Appendix: Limits and scaling of direct coupling to the neighbouring channel

1. Model and conventions

Two identical floating-gate cells, a victim v and an aggressor a, share a word line and face each other across an isolation trench. Each floating gate has capacitance C_g to the word line, C_tun to its own channel, C_x to the other floating gate, C_d to the other channel and C_r to conductors at fixed potential. Their sum is

C_tot = C_g + C_tun + C_x + C_d + C_r.

All capacitances are constant, and the word line has no direct capacitance to the channels. The cell being read is at threshold when its channel has a prescribed surface potential and a prescribed total semiconductor charge. The channel of the other cell is held at a fixed potential. V_v and V_a are the word-line threshold voltages of the two cells. The quantity sought is r = dV_v/dV_a when charge q is added to the aggressor's floating gate and the victim's stored charge stays fixed.

Define x = C_x/C_tot and δ = C_d/C_tun. Let du and dw be the potential changes of the victim's and aggressor's floating gates, and dV the change of word-line voltage that restores threshold.

Reading the victim gives three conditions:

C_tun du + C_d dw = 0 (channel charge)
C_tot du − C_x dw − C_g dV = 0 (victim's stored charge)
C_tot dw − C_x du − C_g dV = q (aggressor's stored charge)

The first gives du = −δ dw. The second then gives dV = −(C_tot/C_g)(x + δ) dw, and the third gives q = C_tot(1 + x)(1 + δ) dw. Hence

dV_v = −(q/C_g)(x + δ)/[(1 + x)(1 + δ)].

Reading the aggressor replaces the first condition by C_tun dw + C_d du = 0. The same elimination gives

dV_a = −(q/C_g)(1 + xδ)/[(1 + x)(1 + δ)].

The ratio is

r = (x + δ)/(1 + xδ).  (1)

To first order in the two couplings,

dV_v ≈ (C_x/C_tot + C_d/C_tun) dV_a.  (2)

Both voltages in (2) are threshold voltages. If the aggressor's floating-gate potential change dw is used instead, the factor −C_tot/C_g found above appears. The first-order sum exceeds r by the relative amount (x + δ)/r − 1 = xδ, so the absolute correction to (2) starts at third order.

2. Dimensional analysis

Five capacitances with one common dimension form four independent ratios. Equation (1) reduces these to two combinations, x and δ. The capacitances C_g and C_r enter r through their sum C_s = C_g + C_r. Multiplying every capacitance by one factor leaves r unchanged.

Two identities organise the limits:

1 − r = (1 − x)(1 − δ)/(1 + xδ)
∂r/∂x = (1 − δ²)/(1 + xδ)²

Since 0 < x < 1, the victim shifts less than the aggressor for δ < 1, equally for δ = 1 and more for δ > 1.

3. Small and large regimes

In each case the other capacitances stay fixed. Write C_0 = C_s + C_tun, S = C_0 + C_x and B = C_s + C_x + C_d.

Gate-to-gate capacitance C_x. For small C_x, x ≈ C_x/(C_0 + C_d), and the derivative at x = 0 gives
r ≈ δ + (1 − δ²) C_x/(C_0 + C_d).
For large C_x, 1 − x ≈ (C_0 + C_d)/C_x, and the first identity gives
r ≈ 1 − [(1 − δ)/(1 + δ)] (C_0 + C_d)/C_x.

For the next two capacitances, (1) is written as a ratio of polynomials:

r = (C_x C_tun + C_d C_tot)/(C_tun C_tot + C_x C_d).  (3)

Direct capacitance C_d. With x_0 = C_x/S, expansion for small C_d gives
r ≈ x_0 + C_d[(1 − x_0²)/C_tun − x_0/S].
The last term arises because C_d also increases C_tot. For large C_d, polynomial division gives
r ≈ C_d/(C_tun + C_x) + S C_x/(C_tun + C_x)².

Tunnel capacitance C_tun. For small C_tun, (3) gives
r ≈ B/C_x − C_tun[B² − C_x(C_x + C_d)]/(C_x² C_d).
For large C_tun, x ≈ C_x/C_tun − C_x B/C_tun², while the product correction in (1) is of third order in 1/C_tun. Therefore
r ≈ (C_x + C_d)/C_tun − C_x B/C_tun².

Remaining capacitance C_s. For large C_s,
r ≈ δ + (1 − δ²) C_x/C_s.
For small C_s, put x_s = C_x/(C_tun + C_x + C_d). Then x ≈ x_s − x_s² C_s/C_x, and
r ≈ (x_s + δ)/(1 + x_sδ) − [(1 − δ²)/(1 + x_sδ)²] x_s² C_s/C_x.

4. Crossovers

The direct and gate-mediated terms of (2) are equal when C_d C_tot = C_x C_tun. Solving for one capacitance at a time gives

C_d* = [√(S² + 4C_x C_tun) − S]/2
C_x* = δ(C_0 + C_d)/(1 − δ), for δ < 1
C_tun* = C_d B/(C_x − C_d), for C_x > C_d
C_s* = C_x C_tun/C_d − C_tun − C_x − C_d, if this is positive

The ratio of the direct to the gate-mediated term is (C_d/C_x)(C_tot/C_tun). It rises with C_d and C_s and falls with C_x and C_tun. The direct term is therefore the larger one above C_d* and C_s*, and below C_x* and C_tun*. A separate crossover, C_d = C_tun, marks r = 1.

5. Air-filled trenches

Consider a parallel-plate model with C_r = 0. All its dimensions and permittivities are assumed. The channel width is W = 20 nm, the tunnel-dielectric thickness t = 7 nm and the gate-dielectric thickness t_g = 12 nm; both dielectrics have relative permittivity κ_ox = 3.9. The floating-gate sidewalls have height H = 40 nm and spacing s = 20 nm. The direct path is represented by a plate of effective height H_d = 10 nm and a separation s_d = 25 nm. The trench has relative permittivity κ, with κ = 1 assumed for air.

All plates have the same length L along the channel. Dividing capacitances by ε₀L, with κ removed from the trench terms, gives

c_t = κ_ox W/t = 11.1
c_g = κ_ox W/t_g = 6.50
c_x = H/s = 2
c_d = H_d/s_d = 0.400

L cancels from r. For an aggressor threshold shift of 3 V, the model gives the following values. The comparison case is a uniform solid fill with assumed κ = 3.9.

Air: δ = 0.0359; x = 0.0998; first-order sum = 0.1357; r = 0.1352; victim shift = 406 mV.
Solid fill: δ = 0.140; x = 0.289; first-order sum = 0.4289; r = 0.4122; victim shift = 1240 mV.

The relative excess of the first-order sum, xδ, is 0.358 % for air and 4.04 % for the fill. In the air case the gate-mediated term is the larger one. The crossover capacitances for air, again divided by ε₀L and varied one at a time, are

C_d*: 1.08
C_x*: 0.672
C_tun*: 2.23
C_s*: 42.2

6. Lateral scaling

Multiplying every length by one factor leaves r unchanged. Now multiply W, s and s_d by λ while t, t_g, H and H_d stay fixed. Per unit L, C_tun and C_g scale as λ, and C_x and C_d as κ/λ. Permittivity and lateral size therefore enter through the single parameter g = κ/λ²:

δ = g c_d/c_t
x = g c_x/[c_g + c_t + g(c_x + c_d)]

For small g,
r ≈ g[c_d/c_t + c_x/(c_g + c_t)] − g² c_x(c_x + c_d)/(c_g + c_t)².
For large g,
r ≈ 1 + c_d/c_x + [c_g − c_t(1 + c_d/c_x)]/(g c_x).

The two terms of (2) are equal at g = [c_x c_t/c_d − c_g − c_t]/(c_x + c_d) = 15.9. For air this corresponds to λ = 0.251. The condition r = 1 is reached at g = c_t/c_d = 27.9, or λ = 0.189 for air. Under these plate-model premises, lateral shrinkage first makes the direct term the larger one and then makes the victim's shift equal to the aggressor's.

The plot below shows r, the first-order sum and its two terms against g, with c_t = 11.1, c_g = 6.50, c_x = 2 and c_d = 0.400 held fixed. The sum follows r closely at small g and rises well above it at large g, where r levels off. The direct term overtakes the gate-mediated one at the first vertical line, and r passes 1 at the second.

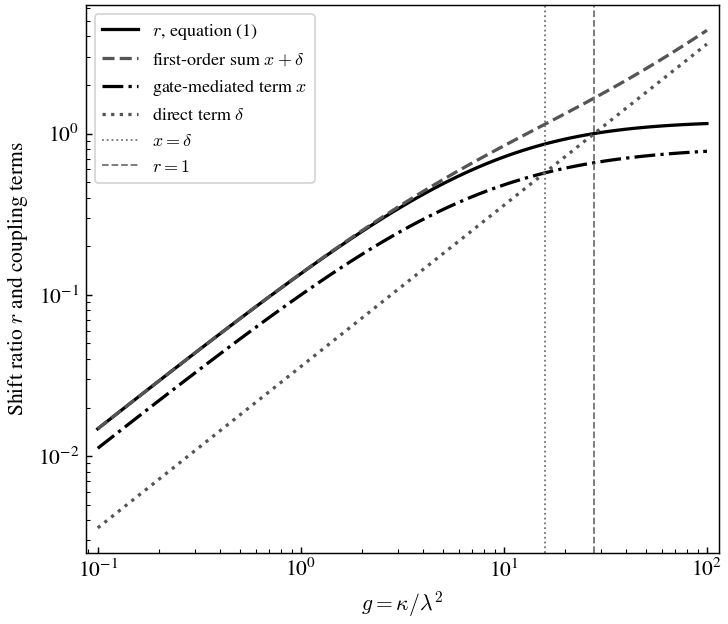

